# The Maréchal formula: from wavefront error to Strehl ratio

A projection lens that images a point perfectly sends every part of the pupil to the image point with the same phase. Aberration spreads these phases and lowers the intensity there. This guide derives how far it falls, in terms of one number: the root-mean-square wavefront error. At each **Predict** prompt, stop and write down your own answer before reading on.

## 1. Premises and conventions

1. The light is monochromatic with vacuum wavelength $\lambda$, comes from one object point, and is described by a scalar amplitude.
2. The exit pupil is a uniformly filled circular disc. A pupil point has polar coordinates $(\rho,\theta)$ with $0\le\rho\le1$. The ray from it makes an angle $\alpha$ with the axis in image space, where $\sin\alpha=\mathrm{NA}\,\rho$ and $\mathrm{NA}$ is the numerical aperture.
3. The wavefront error $W(\rho,\theta)$ is a real, continuous function with the unit of length. It is the optical path difference from a reference sphere centred on a fixed observation point $P$.
4. The amplitude at $P$ is the sum of the pupil contributions, with a constant $C$ that does not depend on $W$:

$$U=C\int_0^{2\pi}\!\!\int_0^1 e^{i2\pi W(\rho,\theta)/\lambda}\,\rho\,d\rho\,d\theta .$$

The opposite sign convention for the phase replaces the integral by its complex conjugate, which leaves the intensity $|U|^2$ unchanged.

The **Strehl ratio** $S$ is the intensity at $P$ with the aberration, divided by the intensity at $P$ with $W=0$. The point $P$ stays fixed, so a tilt of the wavefront, which moves the image sideways, counts as an aberration here.

Two abbreviations shorten the work. The pupil average of a function $f$ is

$$\langle f\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 f\,\rho\,d\rho\,d\theta ,$$

and the phase error is $\varphi=2\pi W/\lambda$, in radians.

## 2. The Strehl ratio as a pupil average

For $W=0$ the integrand is 1 and the integral is the pupil area, so $U_0=\pi C$. With aberration, $U=\pi C\langle e^{i\varphi}\rangle$. The constant cancels in the ratio:

$$S=\left|\langle e^{i\varphi}\rangle\right|^2 .$$

**Predict.** Add the same path length to $W$ everywhere in the pupil. What happens to $S$?

Nothing happens. A constant phase $\beta$ gives a factor $e^{i\beta}$, which leaves the average and has modulus 1. The Strehl ratio therefore depends on the departure of the phase from its mean,

$$\delta=\varphi-\langle\varphi\rangle,\qquad \langle\delta\rangle=0 .$$

The spread of the phase is measured by its variance,

$$\sigma_\varphi^2=\langle\delta^2\rangle=\left(\frac{2\pi\sigma_W}{\lambda}\right)^2,\qquad \sigma_W^2=\langle W^2\rangle-\langle W\rangle^2 .$$

## 3. Comparing pairs of pupil points

The squared modulus is a product of an average and its complex conjugate. Use a primed variable for the second average:

$$S=\langle e^{i\delta}\rangle\,\langle e^{-i\delta'}\rangle'=\left\langle\!\left\langle e^{i(\delta-\delta')}\right\rangle\!\right\rangle .$$

The double bracket averages over two pupil points chosen independently. Since $S$ is real, the imaginary part of the right-hand side vanishes, and

$$S=\left\langle\!\left\langle\cos(\delta-\delta')\right\rangle\!\right\rangle .$$

The intensity at $P$ thus measures how well pairs of pupil points agree in phase.

**Predict.** The cosine begins as $1-x^2/2$. What is the double average of $(\delta-\delta')^2$: $\sigma_\varphi^2$, $2\sigma_\varphi^2$, or something else?

Expand the square:

$$\left\langle\!\left\langle(\delta-\delta')^2\right\rangle\!\right\rangle=\langle\delta^2\rangle-2\langle\delta\rangle\langle\delta'\rangle'+\langle\delta'^2\rangle'=2\sigma_\varphi^2 .$$

The middle term vanishes because the mean of $\delta$ is zero. The factor 2 will cancel the $\tfrac12$ in the cosine series.

## 4. The second-order formula, with bounds

A truncated series needs a statement about what was dropped. Elementary bounds on the cosine supply it. Start from $\cos x\le1$ and integrate repeatedly from 0 to $x\ge0$:

$$\sin x\le x,\qquad 1-\cos x\le\frac{x^2}{2},\qquad x-\sin x\le\frac{x^3}{6},\qquad \cos x-1+\frac{x^2}{2}\le\frac{x^4}{24}.$$

The second and fourth inequalities contain even functions, so they hold for negative $x$ too. Together they give, for every real $x$,

$$1-\frac{x^2}{2}\;\le\;\cos x\;\le\;1-\frac{x^2}{2}+\frac{x^4}{24}.$$

Set $x=\delta-\delta'$ and average. The fourth power requires

$$\left\langle\!\left\langle(\delta-\delta')^4\right\rangle\!\right\rangle
=2\langle\delta^4\rangle+6\langle\delta^2\rangle^2
=2\mu_4+6\sigma_\varphi^4,\qquad \mu_4=\langle\delta^4\rangle .$$

The terms with $\delta^3\delta'$ and $\delta\delta'^3$ have dropped out, since each contains a factor $\langle\delta\rangle=0$. Division by 24 yields the bounds

$$1-\sigma_\varphi^2\;\le\;S\;\le\;1-\sigma_\varphi^2+\frac{\mu_4+3\sigma_\varphi^4}{12}.$$

**Predict.** Multiply a given wavefront error by a small factor $\epsilon$. With which power of $\epsilon$ does the gap between the two bounds shrink?

Both $\mu_4$ and $\sigma_\varphi^4$ scale as $\epsilon^4$, while $\sigma_\varphi^2$ scales as $\epsilon^2$. The leading loss of intensity is therefore the variance, whatever the shape of the aberration:

$$\boxed{S=1-\left(\frac{2\pi\sigma_W}{\lambda}\right)^2+O(\epsilon^4)}$$

This is the Maréchal formula to second order. The left-hand bound says more: under the premises of section 1, $1-\sigma_\varphi^2$ never overestimates the Strehl ratio.

## 5. The exponential form

For a large variance, $1-\sigma_\varphi^2$ becomes negative, although an intensity ratio cannot. The function $e^{-\sigma_\varphi^2}$ has the same first two terms and stays positive.

**Predict.** Does replacing $1-\sigma_\varphi^2$ by $e^{-\sigma_\varphi^2}$ make the result correct to fourth order?

Compare the fourth-order terms. The next term of the cosine series contributes at sixth order in $\epsilon$, so

$$S=1-\sigma_\varphi^2+\frac{\mu_4+3\sigma_\varphi^4}{12}+O(\epsilon^6),\qquad
e^{-\sigma_\varphi^2}=1-\sigma_\varphi^2+\frac{\sigma_\varphi^4}{2}+O(\epsilon^6).$$

Subtraction gives

$$S-e^{-\sigma_\varphi^2}=\frac{\mu_4-3\sigma_\varphi^4}{12}+O(\epsilon^6).$$

The fourth-order terms agree if $\mu_4=3\sigma_\varphi^4$. For other phase distributions a fourth-order difference remains, and its sign is the sign of $\mu_4-3\sigma_\varphi^4$. The exponential form is thus an approximation for small phase variance,

$$S\approx\exp\!\left[-\left(\frac{2\pi\sigma_W}{\lambda}\right)^2\right],$$

and, unlike $1-\sigma_\varphi^2$, it is not a general lower bound.

## 6. Zernike terms and their mean squares

To find $\sigma_W$ from a list of aberration coefficients, we need functions whose contributions to the variance do not mix. The Zernike functions have this property on the uniform disc. In the fringe normalisation they are

$$Z=R_n^m(\rho)\times\{\cos m\theta\ \text{or}\ \sin m\theta\},\qquad R_n^m(1)=1,$$

with integers $n\ge m\ge0$ and $n-m$ even; for $m=0$ there is just the function $R_n^0$. Put $t=\rho^2$ and $k=(n-m)/2$. The radial part is defined by

$$R_n^m=t^{m/2}P_k(t),\qquad P_k(t)=\frac{t^{-m}}{k!}\,\frac{d^k}{dt^k}\left[t^{k+m}(t-1)^k\right].$$

Each term of the derivative contains at least the power $t^m$, so $P_k$ is a polynomial, of degree $k$. At $t=1$ the one surviving term has all $k$ derivatives acting on $(t-1)^k$; it gives $k!/k!=1$, as the normalisation demands. For $n=2$, $m=0$ the definition yields $R_2^0=2\rho^2-1$, the defocus term.

**The angular part.** Over a full turn, the product of two different functions from the set $1,\cos\theta,\sin\theta,\cos2\theta,\dots$ averages to zero. The average of $\cos^2m\theta$ or $\sin^2m\theta$ is $\tfrac12$ for $m\ge1$. For $m=0$ the factor is 1.

**The radial part.** Two terms with the same angular function remain to be compared. Since $2\rho\,d\rho=dt$, the radial average is an integral over $t$ from 0 to 1 with uniform weight. Take $k'\le k$:

$$J=\int_0^1 t^mP_kP_{k'}\,dt=\frac1{k!}\int_0^1\frac{d^k}{dt^k}\left[t^{k+m}(t-1)^k\right]P_{k'}\,dt .$$

**Predict.** Integrate by parts $k$ times, moving every derivative onto $P_{k'}$. What remains if $k'<k$?

The boundary terms contain fewer than $k$ derivatives of the bracket. Such derivatives still have a factor $t$ and a factor $t-1$, so they vanish at both ends. Hence

$$J=\frac{(-1)^k}{k!}\int_0^1t^{k+m}(t-1)^k\,\frac{d^kP_{k'}}{dt^k}\,dt .$$

If $k'<k$, the $k$-th derivative of a polynomial of degree $k'$ is zero, and so is $J$. The two terms are orthogonal.

If $k'=k$, the derivative is $k!$ times the leading coefficient $a$ of $P_k$. The highest power in the bracket is $t^{2k+m}$, and differentiating it $k$ times gives

$$a=\frac{(2k+m)!}{k!\,(k+m)!}.$$

The factor $(-1)^k$ turns $(t-1)^k$ into $(1-t)^k$, and the beta integral finishes the calculation:

$$J=a\int_0^1t^{k+m}(1-t)^k\,dt
=\frac{(2k+m)!}{k!\,(k+m)!}\,\frac{(k+m)!\,k!}{(2k+m+1)!}
=\frac1{2k+m+1}=\frac1{n+1}.$$

Together with the angular factor, this gives

$$\langle Z^2\rangle=\frac1{n+1}\quad(m=0),\qquad
\langle Z^2\rangle=\frac1{2(n+1)}\quad(m\ge1).$$

## 7. Adding the variances

Let the wavefront error be a finite sum of fringe terms,

$$W=c_0+\sum_jc_jZ_j,$$

where $c_0$ is the constant term, called piston, and $j$ runs over the others. The coefficients have the unit of length.

**Predict.** Does $c_0$ enter the variance? Do cross terms such as $c_1c_2$?

Every $Z_j$ is orthogonal to the constant function 1, so $\langle Z_j\rangle=0$ and $\langle W\rangle=c_0$. Piston is subtracted with the mean. In the square of the remaining sum, orthogonality removes all cross terms. What is left is

$$\boxed{\sigma_W^2=\sum_{m_j=0}\frac{c_j^2}{n_j+1}+\sum_{m_j\ge1}\frac{c_j^2}{2(n_j+1)}}$$

Some entries show how the rule works:

| Term | Function | $n,m$ | Contribution to $\sigma_W^2$ |
|---|---|---|---|
| tilt | $\rho\cos\theta$ | 1, 1 | $c^2/4$ |
| defocus | $2\rho^2-1$ | 2, 0 | $c^2/3$ |
| astigmatism | $\rho^2\cos2\theta$ | 2, 2 | $c^2/6$ |
| coma | $(3\rho^3-2\rho)\cos\theta$ | 3, 1 | $c^2/8$ |
| spherical | $6\rho^4-6\rho^2+1$ | 4, 0 | $c^2/5$ |

## 8. The wavefront error for a Strehl ratio of four fifths

**Predict.** Which formula should you use if you want a guarantee that $S\ge\tfrac45$: the exponential or the second-order one?

Use the second-order expression, because it is a proven lower bound. The condition $1-\sigma_\varphi^2\ge\tfrac45$ means $\sigma_\varphi\le1/\sqrt5$, or

$$\sigma_W\le\frac{\lambda}{2\pi\sqrt5}.$$

The denominator is 14.05, which rounds to the criterion $\sigma_W=\lambda$/14. Setting the exponential form equal to $\tfrac45$ instead gives $\sigma_W=\lambda$/13.30, a slightly larger error. The first condition is sufficient for $S\ge\tfrac45$ under the premises used. It is not necessary, as the following case shows.

## 9. Numerical illustration: quarter-wave defocus in a stepper

A stepper exposes at $\lambda=$ 365 nm. Its focus error produces the wavefront error

$$W=w\rho^2,\qquad w=\frac{\lambda}{4},$$

so the path at the pupil edge differs from that at the centre by a quarter wave, or 91.2 nm.

**What displacement is this?** Let the observation point lie a distance $z$ from best focus along the axis, in a medium of refractive index 1. A ray at angle $\alpha$ then gains a path of magnitude $z\cos\alpha$, which differs from the axial path by

$$z(1-\cos\alpha)=z\left(1-\sqrt{1-\mathrm{NA}^2\rho^2}\right)=\frac{z\,\mathrm{NA}^2\rho^2}{2}+\dots$$

The sign of $W$ does not matter, because the cosine in section 3 is even. Keeping the quadratic term gives $w=z\,\mathrm{NA}^2/2$, and hence $z=\lambda/(2\,\mathrm{NA}^2)$. For an assumed numerical aperture of 0.4, the displacement is 1141 nm. The unexpanded path difference at the pupil edge would be 95.2 nm for this $z$; the Strehl values below belong to the quadratic model.

**Predict.** Is the fringe coefficient of defocus equal to $w$?

It is half as large, because

$$w\rho^2=\frac w2(2\rho^2-1)+\frac w2 .$$

The last term is piston. The defocus coefficient is therefore $c=w/2=\lambda/8$, or 45.6 nm. The rule for $n=2$, $m=0$ gives

$$\sigma_W=\frac{c}{\sqrt3}=\frac{\lambda}{8\sqrt3},$$

which is 26.3 nm, or $\lambda$/13.86. The phase variance is $\sigma_\varphi^2=$ 0.2056.

**Direct evaluation.** Defocus allows a check without any expansion. Let $A=2\pi w/\lambda$ be the phase difference between edge and centre. With $t=\rho^2$,

$$\langle e^{i\varphi}\rangle=\int_0^1e^{iAt}\,dt=e^{iA/2}\,\frac{\sin(A/2)}{A/2},\qquad
S=\left[\frac{\sin(A/2)}{A/2}\right]^2 .$$

For a quarter wave $A=\pi/2$, so $S=8/\pi^2$.

**Predict.** Will the exponential form lie above or below this value?

The phase is uniformly distributed over an interval of length $A$, because it is linear in $t$. Its central moments are $\sigma_\varphi^2=A^2/12$ and $\mu_4=A^4/80=\tfrac95\sigma_\varphi^4$. Section 5 then gives a leading difference $S-e^{-\sigma_\varphi^2}$ of $-\sigma_\varphi^4/10$, so the exponential should lie above. The numbers confirm it:

| Expression | Strehl ratio |
|---|---|
| second-order formula, $1-\sigma_\varphi^2$ | 0.7944 |
| direct evaluation, $8/\pi^2$ | 0.8106 |
| upper bound of section 4 | 0.8113 |
| exponential form, $e^{-\sigma_\varphi^2}$ | 0.8141 |

The direct value lies between the two bounds. It also exceeds $\tfrac45$, although the second-order formula falls just short of it: quarter-wave defocus misses the sufficient condition of section 8 and still keeps a Strehl ratio of 0.811.

The three curves nearly coincide for small defocus and separate as it grows: the second-order formula falls below the direct evaluation and finally becomes negative, while the exponential form stays above it. Plotted is the Strehl ratio for $W=w\rho^2$ against the edge path difference $w$ in units of the wavelength, with the quarter-wave case marked by the vertical line.

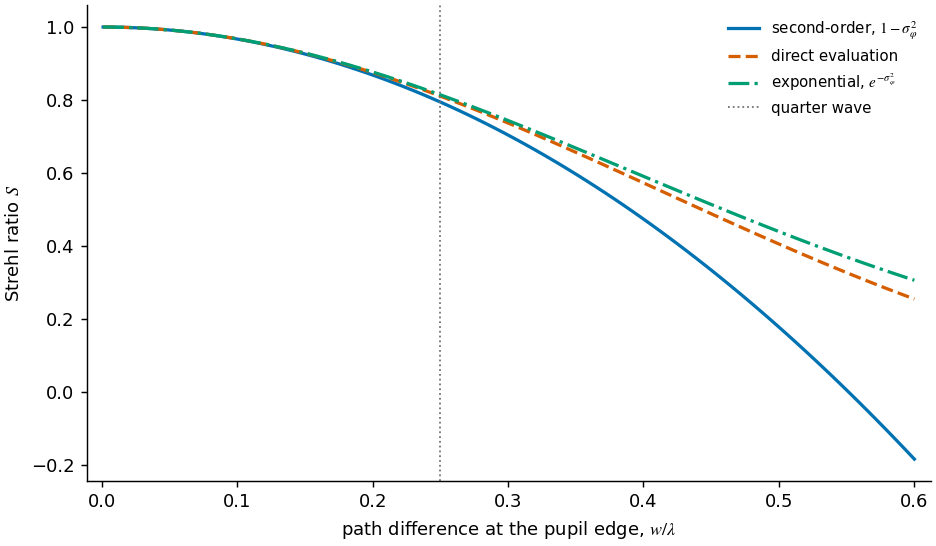

